\section*{Question}

\textbf{Where does the standard quantum limit for a free mass come from, and how can a state beat it?}

I want to detect a weak constant force on a 40 kg fused-silica mirror, which I model as a free mass. I prepare its centre of mass, leave it alone for 10 ms and then read its position. A narrow initial packet has a large momentum spread, and a wide one is imprecise from the start, so I expect a best width. How does this lead to the ``standard quantum limit'' $\hbar\tau/m$ for the position variance, and to a smallest detectable force of order $\sqrt{\hbar m/\tau^3}$? If the limit follows from quantum mechanics, how can ``contractive states'' go below it? I would like to see two independent derivations, and to know what each one assumes.

\section*{Answer}

The limit follows from the free dynamics together with one premise about the preparation: position and momentum do not start out negatively correlated. A contractive state violates that premise. I derive the limit, the force threshold and the way round them twice, first from the operator algebra and then from the diffraction of a wave function.

\subsection*{Setting and statement}

The mirror is modelled by one coordinate $x$ with momentum $p$ and mass $m$. During $0\le t\le\tau$ its Hamiltonian is
\begin{equation}\label{eq:H}
H=\frac{p^2}{2m}-Fx ,
\end{equation}
where $F$ is a constant classical force. The initial state does not depend on $F$, and it has known means and finite second moments. With $\Delta x=x-\langle x\rangle$ and $\Delta p=p-\langle p\rangle$, the initial variances and the symmetrised covariance are
\begin{equation}\label{eq:moments}
\sigma^2=\langle\Delta x^2\rangle,\qquad
\sigma_p^2=\langle\Delta p^2\rangle,\qquad
C=\tfrac12\langle\Delta x\,\Delta p+\Delta p\,\Delta x\rangle .
\end{equation}
Write $V(t)$ for the position variance at time $t$, so that $V(0)=\sigma^2$.

At $t=\tau$ the position is read once, and the reading samples the Born distribution without added noise. The minimum detectable force $F_{\min}$ is defined as the force that shifts the mean reading by one standard deviation, $\sqrt{V(\tau)}$. The length
\begin{equation}\label{eq:ell}
\ell=\sqrt{\frac{\hbar\tau}{m}}
\end{equation}
will serve as an abbreviation.

The statement to be proved is that, for $C=0$,
\begin{equation}\label{eq:sql}
V(\tau)\;\ge\;\sigma^2+\frac{\hbar^2\tau^2}{4m^2\sigma^2}\;\ge\;\frac{\hbar\tau}{m},
\end{equation}
and consequently
\begin{equation}\label{eq:fsql}
F_{\min}\;\ge\;F_{\mathrm{SQL}}=2\sqrt{\frac{\hbar m}{\tau^3}} .
\end{equation}
The first inequality in \eqref{eq:sql} becomes an equality for a minimum-uncertainty Gaussian packet, and the second for $\sigma^2=\hbar\tau/2m$. Suitable states with $C<0$ go below both limits at a chosen time $\tau$.

\subsection*{Route 1: Heisenberg operators and positivity}

\textbf{Motion of the operators.} With $[x,p]=i\hbar$, the Heisenberg equations for \eqref{eq:H} are $\dot x=p/m$ and $\dot p=F$. Operators without a time argument are taken at $t=0$. The solution is
\begin{equation}\label{eq:heis}
x(t)=x+\frac{pt}{m}+\frac{Ft^2}{2m},\qquad p(t)=p+Ft .
\end{equation}
The force terms are multiples of the identity. They move the means and drop out of the deviations, so $\Delta x(t)=\Delta x+t\,\Delta p/m$. Squaring this, with the order of the factors kept, and averaging gives
\begin{equation}\label{eq:var}
V(t)=\sigma^2+\frac{2Ct}{m}+\frac{\sigma_p^2t^2}{m^2}.
\end{equation}

\textbf{The constraint on the moments.} For real numbers $\mu$ and $\nu$, form the operator $A=\Delta p-(\mu+i\nu)\Delta x$. In any state, pure or mixed, $\langle A^\dagger A\rangle\ge0$. The commutator and the definition of $C$ give
\begin{equation}
\langle\Delta x\,\Delta p\rangle=C+\frac{i\hbar}{2},\qquad
\langle\Delta p\,\Delta x\rangle=C-\frac{i\hbar}{2},
\end{equation}
and therefore
\begin{equation}
\langle A^\dagger A\rangle=\sigma_p^2-2\mu C-\nu\hbar+(\mu^2+\nu^2)\sigma^2\;\ge\;0 .
\end{equation}
This forces $\sigma>0$, since otherwise a large $\nu$ would make the expression negative. Its minimum lies at $\mu=C/\sigma^2$ and $\nu=\hbar/2\sigma^2$. Inserting these values yields the Robertson--Schr\"odinger inequality,
\begin{equation}\label{eq:rs}
\sigma_p^2\;\ge\;\frac{C^2+\hbar^2/4}{\sigma^2}.
\end{equation}

Equality requires that $A$, with these $\mu$ and $\nu$, annihilate every eigenvector of the density operator that has nonzero weight. In the position representation $A\psi=0$ is a first-order differential equation, with one normalised solution up to a constant phase. For zero means that solution is
\begin{equation}\label{eq:gauss}
\psi(x)=(2\pi\sigma^2)^{-1/4}\exp\!\left(-\frac{x^2}{4\sigma^2}+\frac{iCx^2}{2\hbar\sigma^2}\right).
\end{equation}
Thus every pair $\sigma>0$ and $C$, with either sign of $C$, belongs to a state that saturates \eqref{eq:rs}.

\textbf{The variance bound.} Substitute \eqref{eq:rs} into \eqref{eq:var} at $t=\tau$. The terms $\sigma^2$, $2C\tau/m$ and $C^2\tau^2/m^2\sigma^2$ form a square, so
\begin{equation}\label{eq:master}
V(\tau)\;\ge\;\left(\sigma+\frac{C\tau}{m\sigma}\right)^2+\frac{\hbar^2\tau^2}{4m^2\sigma^2},
\end{equation}
with equality for the state \eqref{eq:gauss}. Setting $C=0$ gives the first inequality in \eqref{eq:sql}. The second follows from
\begin{equation}
\sigma^2+\frac{\ell^4}{4\sigma^2}=\ell^2+\left(\sigma-\frac{\ell^2}{2\sigma}\right)^2 ,
\end{equation}
which also identifies the best width, $\sigma^2=\ell^2/2$. At that width the initial uncertainty and the spreading each contribute half of $V(\tau)$. A positive $C$ increases the right side of \eqref{eq:master}, so \eqref{eq:sql} holds for all $C\ge0$.

\textbf{The force.} By \eqref{eq:heis} the force shifts the mean reading by $F\tau^2/2m$. Equating the shift to the standard deviation gives
\begin{equation}\label{eq:fmin}
F_{\min}=\frac{2m}{\tau^2}\sqrt{V(\tau)} .
\end{equation}
For $V(\tau)\ge\ell^2$ this is at least $2m\ell/\tau^2=2\sqrt{\hbar m/\tau^3}$, which proves \eqref{eq:fsql}.

\textbf{Negative covariance.} Equation \eqref{eq:var} gives $\dot V(0)=2C/m$. A state with $C<0$ therefore begins by narrowing, and is called contractive. Put $\kappa=2C/\hbar$, expand the square in \eqref{eq:master}, and apply the inequality of the arithmetic and geometric means to the two terms that contain $\sigma$:
\begin{equation}\label{eq:kappa}
V(\tau)\;\ge\;\sigma^2+\kappa\ell^2+\frac{(1+\kappa^2)\ell^4}{4\sigma^2}
\;\ge\;\ell^2\left(\kappa+\sqrt{1+\kappa^2}\right).
\end{equation}
The Gaussian \eqref{eq:gauss} with $\sigma^2=\tfrac12\ell^2\sqrt{1+\kappa^2}$ attains both equalities. For $\kappa<0$ the last bracket equals $1/(|\kappa|+\sqrt{1+\kappa^2})$, which is less than one and tends to zero as $|\kappa|$ grows. These states have $V(\tau)<\hbar\tau/m$ and, by \eqref{eq:fmin}, $F_{\min}<F_{\mathrm{SQL}}$.

A negative covariance is thus necessary for beating the limit. It is not sufficient, because at fixed $\kappa$ the middle expression in \eqref{eq:kappa} grows without bound with $\sigma$.

\subsection*{Route 2: diffraction and an eigenvalue problem}

This route starts again from the Schr\"odinger equation,
\begin{equation}\label{eq:schr}
i\hbar\,\partial_t\psi_F=-\frac{\hbar^2}{2m}\,\partial_x^2\psi_F-Fx\,\psi_F ,
\end{equation}
and uses no commutator, no uncertainty relation and no result of Route 1.

\textbf{Removing the force.} Let $\psi$ solve the equation with $F=0$, and define
\begin{equation}\label{eq:accel}
\psi_F(x,t)=\exp\!\left[\frac{i}{\hbar}\left(Ftx-\frac{F^2t^3}{6m}\right)\right]\psi\!\left(x-\frac{Ft^2}{2m},\,t\right).
\end{equation}
Insert this into \eqref{eq:schr} and divide out the exponential. Each side then contains the extra terms $(F^2t^2/2m-Fx)\psi-i\hbar(Ft/m)\,\partial_x\psi$. They cancel and leave the free equation, so $\psi_F$ is the solution with the same initial value as $\psi$. The force translates the probability density rigidly by $Ft^2/2m$, and the variance can be computed at $F=0$.

\textbf{Free propagation as a Fourier transform.} In the time $\tau$ a plane wave $e^{ikx}$ acquires the factor $e^{-i\hbar k^2\tau/2m}=e^{-i\ell^2k^2/2}$. Superposing plane waves and doing the Fresnel integral over $k$ gives the amplitude at the final position $y$:
\begin{equation}\label{eq:kernel}
\psi(y,\tau)=\frac{1}{\sqrt{2\pi i\ell^2}}\int e^{i(y-x)^2/2\ell^2}\,\psi(x,0)\,dx .
\end{equation}
All integrals run over the real line. Define
\begin{equation}
g(x)=e^{ix^2/2\ell^2}\psi(x,0),\qquad
\tilde g(k)=\frac{1}{\sqrt{2\pi}}\int e^{-ikx}g(x)\,dx .
\end{equation}
When the square in \eqref{eq:kernel} is expanded, the factor $e^{iy^2/2\ell^2}$ comes out of the integral as a pure phase, and what remains is the Fourier transform of $g$. Hence
\begin{equation}
|\psi(y,\tau)|^2\,dy=|\tilde g(k)|^2\,dk,\qquad y=\ell^2k .
\end{equation}
The transform of the derivative $g'$ is $ik\tilde g$, so Parseval's theorem turns the final moments into integrals over the initial data:
\begin{equation}\label{eq:parseval}
\langle y\rangle=-i\ell^2\int g^*g'\,dx,\qquad
\langle y^2\rangle=\ell^4\int|g'|^2\,dx .
\end{equation}

\textbf{Amplitude and phase.} Write $\psi(x,0)=R(x)e^{i\theta(x)}$, where $R$ and $\theta$ are real and continuously differentiable and $R$ may change sign. Take $\int R^2dx=1$, with $xR$, $R'$ and $R\theta'$ square integrable. A shift of origin and a Galilean boost leave $\sigma$, $C$ and $V$ unchanged, so we may set the mean position $\int xR^2dx$ and the mean momentum $\hbar\int R^2\theta'dx$ to zero. Then
\begin{equation}\label{eq:cwave}
\sigma^2=\int x^2R^2\,dx,\qquad
C=\mathrm{Re}\int\psi^*x\,(-i\hbar\psi')\,dx=\hbar\int xR^2\theta'\,dx .
\end{equation}

The function $g$ has amplitude $R$ and phase $\theta+x^2/2\ell^2$. Equation \eqref{eq:parseval} gives $\langle y\rangle=\int R^2(x+\ell^2\theta')\,dx=0$ and
\begin{equation}\label{eq:functional}
V(\tau)=\ell^4\int R'^2\,dx+\int R^2\left(x+\ell^2\theta'\right)^2dx .
\end{equation}
The first term depends on the amplitude alone. In the second, $x+\ell^2\theta'=x+(\hbar\theta'/m)\tau$ is the point reached from $x$ at the local velocity $\hbar\theta'/m$, so this term can be altered by shaping the phase.

\textbf{The eigenvalue problem.} For any length $a$, the normalised Hermite functions $u_n(x)\propto H_n(x/a)\,e^{-x^2/2a^2}$ form a complete orthonormal set and satisfy
\begin{equation}
-a^4u_n''+x^2u_n=(2n+1)\,a^2u_n,\qquad n=0,1,2,\dots
\end{equation}
Expand $R=\sum_nb_nu_n$, with $\sum_nb_n^2=1$. The quadratic form of this differential operator is then
\begin{equation}\label{eq:ritz}
\int\left(a^4R'^2+x^2R^2\right)dx=a^2\sum_n(2n+1)\,b_n^2\;\ge\;a^2 ,
\end{equation}
with equality for $R=\pm u_0$ and for no other $R$.

Now expand the square in \eqref{eq:functional} and use \eqref{eq:cwave} with $\ell^2/\hbar=\tau/m$:
\begin{equation}
V(\tau)=\int\left(\ell^4R'^2+x^2R^2\right)dx+\frac{2C\tau}{m}+\ell^4\int R^2\theta'^2\,dx .
\end{equation}
The first integral is \eqref{eq:ritz} with $a=\ell$, and the last term is non-negative. Therefore
\begin{equation}\label{eq:linear}
V(\tau)\;\ge\;\frac{\hbar\tau}{m}+\frac{2C\tau}{m}.
\end{equation}
For $C=0$ the limit $\hbar\tau/m$ has appeared as the lowest eigenvalue of $-\ell^4\,d^2/dx^2+x^2$. It is attained by a constant phase and $R^2\propto e^{-x^2/\ell^2}$, a density of variance $\sigma^2=\ell^2/2$.

\textbf{The bound at a given width.} Choosing $a^2=2\sigma^2$ in \eqref{eq:ritz} gives $4\sigma^4\int R'^2dx+\sigma^2\ge2\sigma^2$, that is,
\begin{equation}\label{eq:grad}
\int R'^2\,dx\;\ge\;\frac{1}{4\sigma^2},
\end{equation}
with equality for Gaussian $R$. Next split the phase gradient as $\theta'=Cx/\hbar\sigma^2+w(x)$. By \eqref{eq:cwave} the remainder obeys $\int xR^2w\,dx=0$, so it produces no cross term in \eqref{eq:functional}, and
\begin{equation}\label{eq:split}
V(\tau)=\left(\sigma+\frac{C\tau}{m\sigma}\right)^2+\ell^4\int R'^2\,dx+\ell^4\int R^2w^2\,dx .
\end{equation}
For $C=0$, equations \eqref{eq:grad} and \eqref{eq:split} give $V(\tau)\ge\sigma^2+\ell^4/4\sigma^2$. A Gaussian of constant phase attains this value at each $\sigma$, and by \eqref{eq:linear} the value is at least $\ell^2$. Both inequalities of \eqref{eq:sql} are now established. The rigid shift $F\tau^2/2m$ in \eqref{eq:accel} must reach $\sqrt{V(\tau)}\ge\ell$ to be detected, and this is \eqref{eq:fsql}.

Zero covariance by itself does not make the first inequality an equality. The real wave function $u_1$ has $C=0$, $\sigma^2=3a^2/2$ and $\int R'^2dx=9/4\sigma^2$. It gives $V(\tau)=\sigma^2+9\ell^4/4\sigma^2$, which is at least $3\ell^2$.

\textbf{Focusing.} The second term of \eqref{eq:functional} vanishes for the phase
\begin{equation}\label{eq:lens}
\theta(x)=-\frac{x^2}{2\ell^2}=-\frac{mx^2}{2\hbar\tau},
\end{equation}
whose local velocity $-x/\tau$ carries every point to the origin in the time $\tau$. By \eqref{eq:cwave} this state has negative covariance. With a Gaussian amplitude,
\begin{equation}\label{eq:focus}
C=-\frac{m\sigma^2}{\tau},\qquad
V(\tau)=\frac{\ell^4}{4\sigma^2},\qquad
F_{\min}=\frac{\ell}{2\sigma}\,F_{\mathrm{SQL}} .
\end{equation}
The state beats the limit when $\sigma>\ell/2$, and the final variance falls as the initial packet is made wider.

The uncorrelated Gaussian only touches the limit, at its best width $\sigma=\ell/\sqrt2$, whereas the focusing Gaussian crosses it and keeps falling. The figure shows this for the threshold $F_{\min}/F_{\mathrm{SQL}}=\sqrt{V(\tau)}/\ell$ as a function of the initial width $\sigma/\ell$, at fixed $m$ and $\tau$. A Gaussian whose covariance is held at $C=-\hbar$ lies below the limit only over a finite range of widths, and approaches the uncorrelated curve as the packet becomes wide.

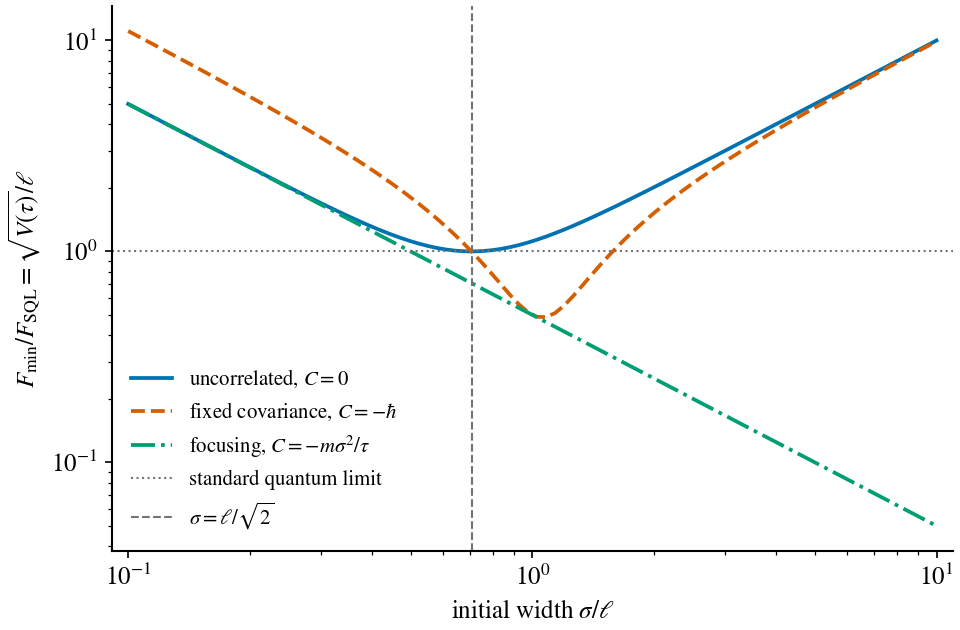

\subsection*{Duration and cost of the gain}

The two routes agree: \eqref{eq:split} with \eqref{eq:grad} is \eqref{eq:master}, and the focusing Gaussian is \eqref{eq:gauss} with $C=-m\sigma^2/\tau$. Dropping the square in \eqref{eq:master} leaves a bound that holds for either sign of $C$:
\begin{equation}\label{eq:product}
V(0)\,V(\tau)\;\ge\;\frac{\ell^4}{4},\qquad\text{hence}\qquad V(0)+V(\tau)\;\ge\;\frac{\hbar\tau}{m}.
\end{equation}
A small final variance thus requires a large initial one.

To find how long the gain lasts, keep the focusing Gaussian designed for the time $\tau$ and read it at another time $t$. With $r=\sigma/\ell$ and $s=t/\tau$, equation \eqref{eq:var} and equality in \eqref{eq:rs} give
\begin{equation}
\frac{V(t)}{\ell^2}=r^2(1-s)^2+\frac{s^2}{4r^2}.
\end{equation}
The limit for that reading time is $\hbar t/m=\ell^2s$. After multiplication by $4r^2/\ell^2$, the condition $V(t)<\hbar t/m$ factorises as
\begin{equation}
\left[(2r^2+2r+1)s-2r^2\right]\left[(2r^2-2r+1)s-2r^2\right]<0 .
\end{equation}
The state is therefore below the limit in the interval
\begin{equation}\label{eq:window}
\frac{2r^2}{2r^2+2r+1}<\frac{t}{\tau}<\frac{2r^2}{2r^2-2r+1}.
\end{equation}
This interval contains $t=\tau$ for $r>1/2$, and both of its ends approach $\tau$ as $r\to\infty$.

The preparation also costs energy. Let $E=\sigma_p^2/2m$ be the kinetic energy stored in the momentum spread. Equality in \eqref{eq:rs} gives $E=\hbar/4\tau$ for the best uncorrelated packet, and
\begin{equation}\label{eq:energy}
E=\frac{\hbar}{\tau}\left(\frac{r^2}{2}+\frac{1}{8r^2}\right)
\end{equation}
for the focusing Gaussian. By \eqref{eq:heis} the momentum variance is constant, so \eqref{eq:rs} applied at time $\tau$ implies $V(\tau)\ge\hbar^2/8mE$ for any state. With \eqref{eq:fmin},
\begin{equation}\label{eq:cost}
F_{\min}\;\ge\;F_{\mathrm{SQL}}\sqrt{\frac{\hbar}{8E\tau}} .
\end{equation}
A finite energy therefore leaves a nonzero force threshold.

\subsection*{Numbers for the mirror}

For $m=40$ kg and $\tau=10$ ms, the limiting standard deviation is $\ell=1.62 \times 10^{-19}$ m and the limiting force is $F_{\mathrm{SQL}}=1.30 \times 10^{-13}$ N. The mass is the one property of the mirror that enters the model.

The table compares three Gaussian states. The first is the best uncorrelated packet, with $\sigma=\ell/\sqrt2$. The other two share an assumed width ratio $r=5$, a parameter of the model; one has constant phase and the other has the focusing phase \eqref{eq:lens}.

\begin{center}
\begin{tabular}{lccc}
\hline
 & best uncorrelated & wide uncorrelated & wide contractive\\
\hline
$\sigma$ (m) & $1.15 \times 10^{-19}$ & $8.12 \times 10^{-19}$ & $8.12 \times 10^{-19}$\\
$C/\hbar$ & $0$ & $0$ & $-25$\\
$\sqrt{V(\tau)}$ (m) & $1.62 \times 10^{-19}$ & $8.12 \times 10^{-19}$ & $1.62 \times 10^{-20}$\\
$F_{\min}$ (N) & $1.30 \times 10^{-13}$ & $6.50 \times 10^{-13}$ & $1.30 \times 10^{-14}$\\
$E$ (J) & $2.64 \times 10^{-33}$ & $5.27 \times 10^{-35}$ & $1.32 \times 10^{-31}$\\
\hline
\end{tabular}
\end{center}

The two wide states have the same initial position density and differ in phase alone. The uncorrelated one has a threshold of $5.00$ times $F_{\mathrm{SQL}}$, and the contractive one $0.100$ times $F_{\mathrm{SQL}}$. By \eqref{eq:window}, the contractive state has $V(t)<\hbar t/m$ for reading times between $8.20$ ms and $12.2$ ms.

\subsection*{What each route assumes}

\textbf{Premises of both routes.} There is one nonrelativistic coordinate, evolving unitarily under \eqref{eq:H}, with no restoring force, damping or measurement between preparation and reading. The force is classical, uniform and constant. The initial state is independent of it and has known means and finite second moments. There is a single noiseless position reading, and detection means a signal-to-noise ratio of one. Requiring a ratio $z$ instead multiplies every force threshold by $z$ and leaves the scaling $\sqrt{\hbar m/\tau^3}$ unchanged.

\textbf{Route 1} uses the canonical commutator, the positivity of the state, and the linearity of the Heisenberg equations, which lets three initial moments determine $V(t)$. It needs neither purity nor an amplitude and phase representation, so \eqref{eq:master} covers mixed states as it stands. The Gaussian form is derived there as the condition for equality.

\textbf{Route 2} uses a pure state with the stated smoothness of $R$ and $\theta$, the quadratic phase of the free propagator, Parseval's theorem and the completeness of the Hermite functions. In return, \eqref{eq:split} displays the excess over the bound as two non-negative parts, one from a non-Gaussian amplitude and one from a phase that is not quadratic.

For a mixture of such states Route 2 needs another step, since a mixture with $C=0$ may contain contractive components. Let component $j$ have weight $f_j$, covariance $C_j$, final variance $V_j$, and initial means $x_j$ and $p_j$ measured from the overall means. Then
\begin{equation}
V(\tau)=\sum_jf_j\left[V_j+\left(x_j+\frac{p_j\tau}{m}\right)^2\right],\qquad
C=\sum_jf_j\left(C_j+x_jp_j\right).
\end{equation}
Applying \eqref{eq:linear} to each component gives
\begin{equation}
V(\tau)-\frac{2C\tau}{m}=\sum_jf_j\left[V_j-\frac{2C_j\tau}{m}+x_j^2+\frac{p_j^2\tau^2}{m^2}\right]\;\ge\;\frac{\hbar\tau}{m},
\end{equation}
so the limit holds for the mixture whenever its total covariance is non-negative.

\textbf{The covariance premise} is a condition on the preparation in both routes, and preparing the mass by a position measurement does not guarantee it. Consider an instantaneous measurement at $t=0$ with resolution $\delta$ and outcome $q$, described by either of the measurement operators
\begin{equation}
M_q=(2\pi\delta^2)^{-1/4}e^{-(x-q)^2/4\delta^2},\qquad
M_q'=e^{-i(x-q)^2/2\ell^2}M_q .
\end{equation}
They have the same $M_q^\dagger M_q$, which integrates over $q$ to the identity, and hence the same outcome probabilities. Let the incoming state be a Gaussian of constant phase. The first operator leaves a Gaussian of constant phase, which has $C=0$ and obeys \eqref{eq:sql}. The second leaves the same amplitude, of some width $\sigma$, with $\theta'=-(x-q)/\ell^2$. Apart from a translation and a boost that are known from $q$, this is the focusing state \eqref{eq:focus}, and it beats the limit if $\sigma>\ell/2$.

\textbf{The position reading} is likewise a premise of both routes. By \eqref{eq:heis}, a noiseless momentum reading would see a shift $F\tau$ against a constant spread $\sigma_p$. For an uncorrelated Gaussian its threshold is $\hbar/2\sigma\tau$, which lies below $F_{\mathrm{SQL}}=2\hbar/\ell\tau$ when $\sigma>\ell/4$. The bound \eqref{eq:fsql} is thus a statement about one position reading of a free mass prepared with $C\ge0$.